# Gaussian heights in the plastic contact of metal bond pads

## Statement

Two rough metal pads are pressed together at a nominal pressure $P$, the force divided by the pad area. Their asperities yield at a constant hardness $H$. For Gaussian heights of combined rms roughness $\sigma$, the touching area fraction $f$ and the gap $d_0$ between the mean planes obey

$$f=\frac{P}{H}=\frac12\,\mathrm{erfc}\!\left(\frac{d_0}{\sqrt2\,\sigma}\right).$$

The assumption examined here is the Gaussian height law. It enters the second equality and not the first. Let the combined heights have a small skewness $S$, and write $t=d_0/\sigma$ for the Gaussian solution at the same $P/H$. Then the gap becomes

$$\boxed{\,d=\sigma\left[t+\frac{S}{6}\,(t^2-1)\right]+O(\sigma S^2)\,}$$

while the contact fraction remains $f=P/H$.

For model copper pads at 300 °C and 10 MPa, with the parameters assumed below, the correction lowers the gap from 2.90 nm to 2.69 nm, or by 7.39 percent.

## Conventions and premises

- The heights $z_1$ and $z_2$ are measured from the mean plane of each surface, positive towards the opposite surface. The combined height is $h=z_1+z_2$, with zero mean and variance $\sigma^2$.
- The two surfaces are statistically independent, so $\sigma^2=\sigma_1^2+\sigma_2^2$.
- Places with $h>d$ count as touching. The displaced metal does not raise the free surface, and $H$ does not depend on $f$. These are the small-$f$ premises of the contact model.
- Touching places carry the normal stress $H$, and open places carry no load. Creep and diffusion are left out of the model.
- The skewness is $S=\langle h^3\rangle/\sigma^3$. The standardized height $x=h/\sigma$ has cumulants $\kappa_n=O(S^2)$ for $n\ge4$, and its tail probability has an Edgeworth expansion with remainder $O(S^2)$.

Third central moments of independent variables add, which gives

$$S=\frac{S_1\sigma_1^3+S_2\sigma_2^3}{(\sigma_1^2+\sigma_2^2)^{3/2}}.$$

For two pads with equal roughness and equal skewness $S_1$, this is $S=S_1/\sqrt2$.

## Where the assumption enters

The force balance on a pad of area $A$ is $PA=H\,fA$. Hence $f=P/H$ for any height law. The geometry supplies a second relation,

$$f=\int_{d/\sigma}^{\infty}p(x)\,dx,$$

where $p$ is the probability density of $x$. Inserting the Gaussian density $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ turns this integral into

$$Q(y)=\tfrac12\,\mathrm{erfc}(y/\sqrt2),\qquad y=d/\sigma.$$

A change of height law at fixed $P/H$ therefore can move the gap but leaves the contact fraction unchanged.

## Proof of the correction

**Density.** The characteristic function $\chi(q)=\langle e^{iqx}\rangle$ has the logarithm

$$\ln\chi(q)=-\frac{q^2}{2}+\frac{S}{6}(iq)^3+O(S^2).$$

To first order in $S$,

$$\chi(q)=e^{-q^2/2}\left[1+\frac{S}{6}(iq)^3\right].$$

In the inverse transform $p(x)=\frac{1}{2\pi}\int e^{-iqx}\chi(q)\,dq$, each factor $iq$ acts as $-d/dx$. Therefore

$$p(x)=\varphi(x)-\frac{S}{6}\varphi'''(x)=\varphi(x)\left[1+\frac{S}{6}(x^3-3x)\right].$$

**Tail.** Integration from $y$ to infinity gives

$$f=Q(y)+\frac{S}{6}\,\varphi''(y)=Q(y)+\frac{S}{6}(y^2-1)\,\varphi(y).$$

**Gap.** Set $y=t+\delta$, where $Q(t)=P/H$ and $\delta=O(S)$. Since $Q'(t)=-\varphi(t)$,

$$\frac PH=\frac PH-\varphi(t)\,\delta+\frac S6(t^2-1)\,\varphi(t)+O(S^2).$$

The common factor $\varphi(t)$ cancels, leaving $\delta=S(t^2-1)/6$. Multiplication by $\sigma$ gives the boxed result.

**Sign.** The first-order term vanishes at $t=1$, where $P/H$ = 0.159. At smaller $P/H$, $t>1$, and negative skewness brings the mean planes closer together than the Gaussian formula predicts.

## Size for copper pads at the bonding temperature

The setting is represented by two identical model copper pads after chemical mechanical polishing, bonded at 300 °C. The assumed parameters are a hardness $H$ = 500 MPa at this temperature, an rms roughness of 1 nm per pad and a skewness $S_1$ = −0.4 per pad. The temperature enters through the assumed hardness. The combined values are $\sigma$ = 1.41 nm and $S$ = −0.283.

A specific height law tests the expansion. Let

$$z_i=s\,(m-G_i),\qquad i=1,2,$$

where $s$ is a length and the $G_i$ are independent gamma variables with density $g^{m-1}e^{-g}/\Gamma(m)$ for $g>0$. Because $G_i>0$, the peaks end at the height $sm$.

The cumulants of $G_i$ are $m\,(n-1)!$, so each surface has skewness $-2/\sqrt m$. The assumed $S_1$ requires $m$ = 25. The sum $G=G_1+G_2$ is a gamma variable of shape $k=2m$, hence

$$x=\frac{k-G}{\sqrt k},\qquad S=-\frac{2}{\sqrt k},\qquad \kappa_n=(-1)^n(n-1)!\,k^{1-n/2}.$$

For $n\ge4$ these cumulants are $O(1/k)=O(S^2)$, as required. For integer $k$, $G$ is a sum of $k$ independent exponential variables, and Edgeworth's theorem for such sums supplies the remainder $O(1/k)$.

The full tail probability for $y<\sqrt k$ is

$$f=\frac{1}{\Gamma(k)}\int_0^{k-y\sqrt k}g^{k-1}e^{-g}\,dg.$$

Solving this equation for $y$ at $f=P/H$ gives the last column below.

| $P$ (MPa) | $P/H$ | $t$ | Gaussian gap (nm) | First-order gap (nm) | Gamma-law gap (nm) |
|---|---|---|---|---|---|
| 2.5 | 0.00500 | 2.58 | 3.64 | 3.27 | 3.27 |
| 10 | 0.0200 | 2.05 | 2.90 | 2.69 | 2.69 |
| 40 | 0.0800 | 1.41 | 1.99 | 1.92 | 1.92 |

In all three rows, the first-order gap agrees with the gamma-law gap to within half a percent. The Gaussian gap is larger than both.

The Gaussian gap meets the first-order gap at 79.3 MPa, where $t=1$, and lies above it at lower pressures. The curves show the gap against the nominal pressure for the Gaussian law, the first-order formula and the gamma law, with $H$ = 500 MPa, $\sigma$ = 1.41 nm and $S$ = −0.283 held fixed. The first-order and gamma-law curves nearly coincide over the whole range shown.

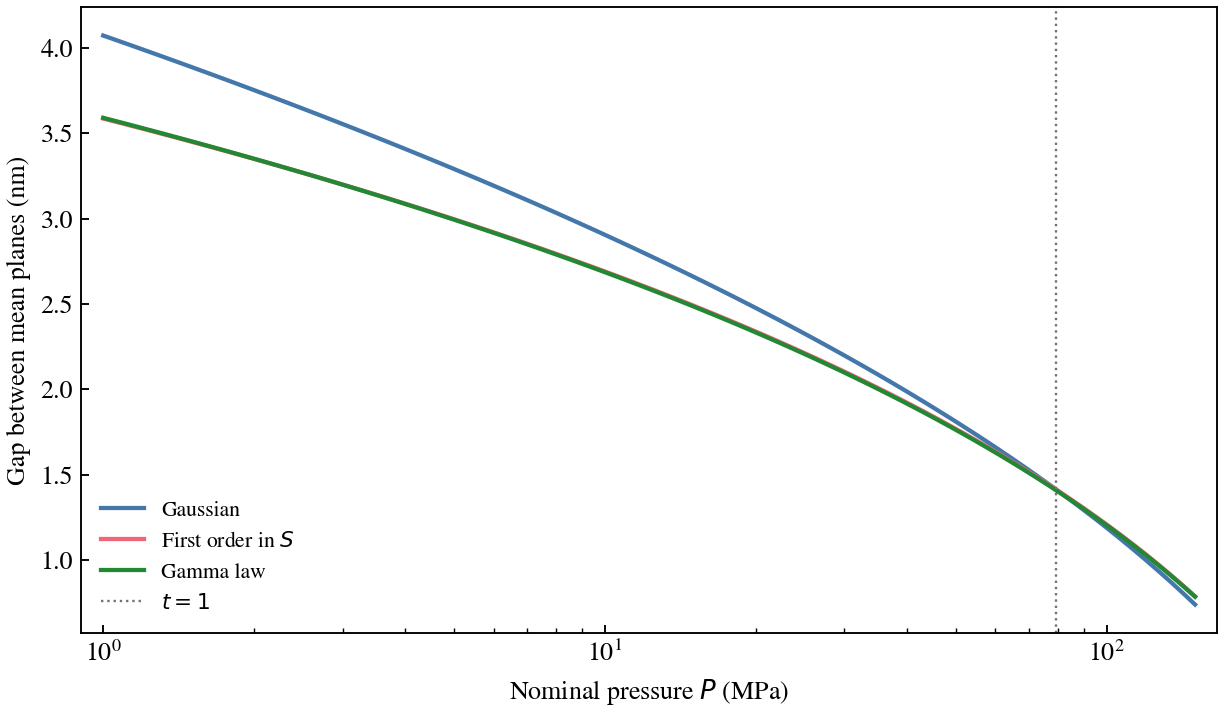

## Consequence at a fixed gap

The same correction changes the contact fraction when the gap, rather than the pressure, is held fixed. At $d=\sigma t$, the tail formula gives

$$f=Q(t)+\frac S6(t^2-1)\,\varphi(t).$$

At the Gaussian gap of 2.90 nm, the Gaussian law predicts a contact fraction of 2 percent. The first-order formula gives 1.27 percent, and the full gamma law gives 1.23 percent.

By $P=Hf$, the pressure that holds this gap is 6.33 MPa to first order in $S$, instead of 10 MPa. At this gap, inferring the contact area with the Gaussian formula therefore overestimates it for these model pads. Inferring it from the pressure through $f=P/H$ requires no height law.